Dear colleague,

The charging transient of your resist surface has a closed form. Let $V$ be the potential of the film's front surface measured from its floating potential, and let $V_0$ be its value at $t=0$. Then
\begin{equation}
e^{-V/T_e}=1+\left(e^{-V_0/T_e}-1\right)e^{-t/\tau},\qquad \tau=\frac{C\,T_e}{J}.
\label{result}
\end{equation}
Here $C$ is the capacitance per area, $J>0$ is the ion current density into the surface, and $T_e$ is the electron temperature in volts, that is, $k_B$ times the temperature divided by the elementary charge. I derive this twice below, by different methods.

\section*{The charge balance}

Take a flat film of thickness $d$ and relative permittivity $\varepsilon_r$, with its back face at a fixed potential relative to the plasma. All charge on the front face is taken to be balanced on the back face, so $C=\varepsilon_0\varepsilon_r/d$, and a change $\mathrm dV$ needs a charge per area $C\,\mathrm dV$. Positive ions bring $J$. Electrons with a Maxwellian distribution, retarded by the surface, bring a current density of magnitude $Je^{V/T_e}$. The two are equal at $V=0$, which is what defines the floating potential. Hence
\begin{equation}
C\frac{\mathrm dV}{\mathrm dt}=J\left(1-e^{V/T_e}\right).
\label{balance}
\end{equation}
The electron law holds up to the plasma potential, which lies at $V=V_p>0$ on this scale. I take $V_0<V_p$. With $x=V/T_e$, $x_0=V_0/T_e$ and $s=t/\tau$, the balance becomes
\begin{equation}
\frac{\mathrm dx}{\mathrm ds}=1-e^{x}.
\label{scaled}
\end{equation}

\section*{First derivation: a change of variable}

Put $u=e^{-x}$. The chain rule and \eqref{scaled} give
\begin{equation}
\frac{\mathrm du}{\mathrm ds}=-u\,\frac{\mathrm dx}{\mathrm ds}=-u\left(1-\frac1u\right)=1-u .
\label{linear}
\end{equation}
The nonlinear balance has become linear. Multiply $u-1$ by $e^{s}$ and differentiate:
\begin{equation}
\frac{\mathrm d}{\mathrm ds}\left[e^{s}(u-1)\right]=e^{s}\left(u-1+\frac{\mathrm du}{\mathrm ds}\right)=0 .
\end{equation}
The bracket therefore keeps its initial value $u_0-1$, with $u_0=e^{-x_0}$, and
\begin{equation}
u=1+(u_0-1)e^{-s}=u_0e^{-s}+\left(1-e^{-s}\right).
\label{u}
\end{equation}
Restoring $u=e^{-V/T_e}$ and $s=t/\tau$ gives \eqref{result}.

The last form in \eqref{u} is a weighted mean of $u_0$ and $1$, with weights that are nonnegative and add to one. So $u$ stays positive, the logarithm $V=-T_e\ln u$ exists, and $V$ stays between $V_0$ and $0$. A surface that starts in the electron-retarding range thus remains there.

\section*{Second derivation: alternate the two carriers}

Now leave the differential equation unsolved and build the transient from small packets of charge. Divide the scaled time $s$ into $n$ steps of length $h=s/n$. In each step, first let the electrons act alone for a time $h$, then the ions alone for a time $h$.

With electrons alone, $\mathrm dx/\mathrm ds=-e^{x}$. Separation gives $e^{-x}\,\mathrm dx=-\mathrm ds$, so $e^{-x}$ grows by $h$. With ions alone, $\mathrm dx/\mathrm ds=1$, so $x$ grows by $h$ and $e^{-x}$ is multiplied by $e^{-h}$. One full step is
\begin{equation}
e^{-x_{k+1}}=e^{-h}\left(e^{-x_k}+h\right).
\label{step}
\end{equation}
Repeating it $k$ times produces a geometric series:
\begin{equation}
e^{-x_k}=e^{-x_0}e^{-kh}+h\sum_{j=1}^{k}e^{-jh}
=e^{-x_0}e^{-kh}+g_h\left(1-e^{-kh}\right),\qquad g_h=\frac{h}{e^{h}-1}.
\label{sum}
\end{equation}
As $h\to0$, $g_h\to1$. Setting $k=n$, so that $kh=s$, we obtain the limit
\begin{equation}
e^{-X(s)}=e^{-x_0}e^{-s}+1-e^{-s},
\label{limit}
\end{equation}
which is \eqref{result} in scaled form.

It remains to show that alternating carriers in the limit are equivalent to simultaneous ones. Taking the logarithm of \eqref{step} gives
\begin{equation}
x_{k+1}=x_k+h-\ln\left(1+he^{x_k}\right)=x_k+h\left(1-e^{x_k}\right)+r_k,
\label{logstep}
\end{equation}
where, with $y=he^{x_k}$,
\begin{equation}
r_k=y-\ln(1+y)=\int_0^{y}\frac{z}{1+z}\,\mathrm dz,\qquad 0\le r_k\le\frac{h^2e^{2x_k}}{2}.
\end{equation}
By \eqref{sum}, $e^{-x_k}$ is a weighted mean of $e^{-x_0}$ and $g_h$. Once $h$ is small enough that $g_h\ge1/2$, every $e^{x_k}$ is at most $B=\max(e^{x_0},2)$. The $n$ remainders then add to at most $nh^2B^2/2=shB^2/2$, which tends to zero.

Moreover, $e^{-x_k}$ differs from $e^{-X(kh)}$ by $(g_h-1)(1-e^{-kh})$. Its magnitude is at most $1-g_h$, whatever the value of $k$, so the convergence is uniform over the steps. Summing \eqref{logstep} from $k=0$ to $n-1$ and letting $h\to0$ turns the sum into an integral:
\begin{equation}
X(s)=x_0+\int_0^s\left(1-e^{X(s')}\right)\mathrm ds'.
\label{integral}
\end{equation}
This is the charge balance with both carriers arriving together. The function $1-e^x$ is continuously differentiable, so by the Picard--Lindel\"of theorem the balance has one solution for a given $x_0$. It is \eqref{limit}.

\section*{What each route assumes}

Both routes take $J$, $C$ and $T_e$ as constant, the back-face potential as fixed relative to the plasma, and the electron current as exponential in $V$. Both leave out leakage through the film, electron emission from it and negative-ion current to it.

The first route further assumes that $V(t)$ is a differentiable solution of \eqref{balance}. Constant $T_e$ enters when $u$ is differentiated. The route needs no separate uniqueness theorem, because every such solution has the same conserved bracket.

The second route assumes that each carrier's action alone can be written down and that the steps can be made arbitrarily short. It does not presuppose a solution of the combined equation: it constructs one, then uses Picard--Lindel\"of to identify it. The intermediate states also respect the retarding range. The electron stage lowers $V$, and the ion stage ends between $V_0$ and $-T_e\ln g_h$, which tends to zero and is therefore below $V_p$ for small enough $h$.

\section*{Your film in numbers}

For the 500 nm photoresist film in an oxygen plasma, I use a model with assumed values $\varepsilon_r=3$, $J=1\,\mathrm{mA/cm^2}$, $T_e=3\,\mathrm V$ and $V_p=15\,\mathrm V$. They give
\begin{equation}
C=5.31\ \mathrm{nF/cm^2},\qquad \tau=15.9\ \mu\mathrm s .
\end{equation}
To find the time at which a chosen potential $V_1$ between $V_0$ and $0$ is reached, solve \eqref{result} for $t$:
\begin{equation}
t=\tau\ln\frac{e^{-V_0/T_e}-1}{e^{-V_1/T_e}-1}.
\label{time}
\end{equation}
Consider two starts, $V_0=-9\,\mathrm V$ and $V_0=+9\,\mathrm V$, and wait until $|V|$ has fallen to 0.5 V. The negative start takes $t_-=74.2\ \mu\mathrm s$, the positive one $t_+=29.1\ \mu\mathrm s$. Equation \eqref{time} gives their difference for any such pair:
\begin{equation}
t_--t_+=\frac{C\left(|V_0|-|V_1|\right)}{J}.
\end{equation}
The electron temperature has dropped out. The difference is the time in which the ion current alone would move the surface through $|V_0|-|V_1|$.

The potential $V$ of the front surface, measured from its floating potential, is plotted against time for the starts $V_0=-9$ V and $V_0=+9$ V, with $T_e=3$ V and $\tau=15.9\ \mu\mathrm s$ held fixed. The positive start drops steeply at first, while the negative one climbs at a nearly steady rate before it levels off. The vertical lines mark $t_+$ and $t_-$, where $|V|$ has fallen to 0.5 V.

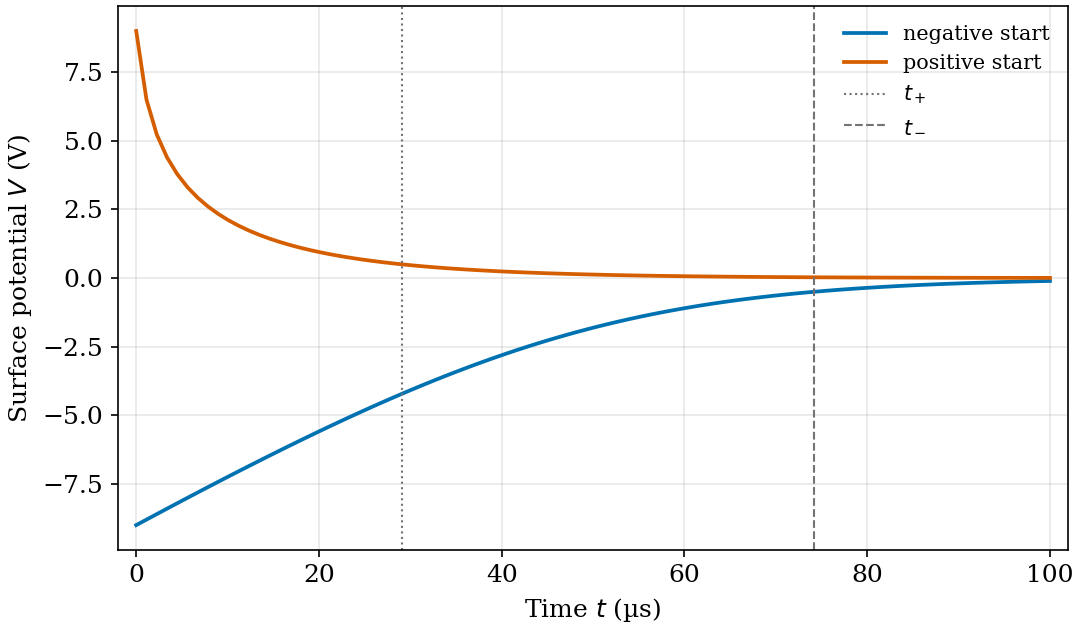

The plasma also removes resist. At an assumed removal rate of 5 nm/s, the film loses 0.371 pm during $t_-$, out of its 500 nm; the model holds $d$ fixed.

If you have a trace $V(t)$ with $V_0\ne0$ and know $T_e$, plot $\ln\left|e^{-V/T_e}-1\right|$ against $t$. By \eqref{result} the model gives a straight line of slope $-J/(CT_e)$, for positive and negative starts alike. With $C$ known, that slope gives you $J$.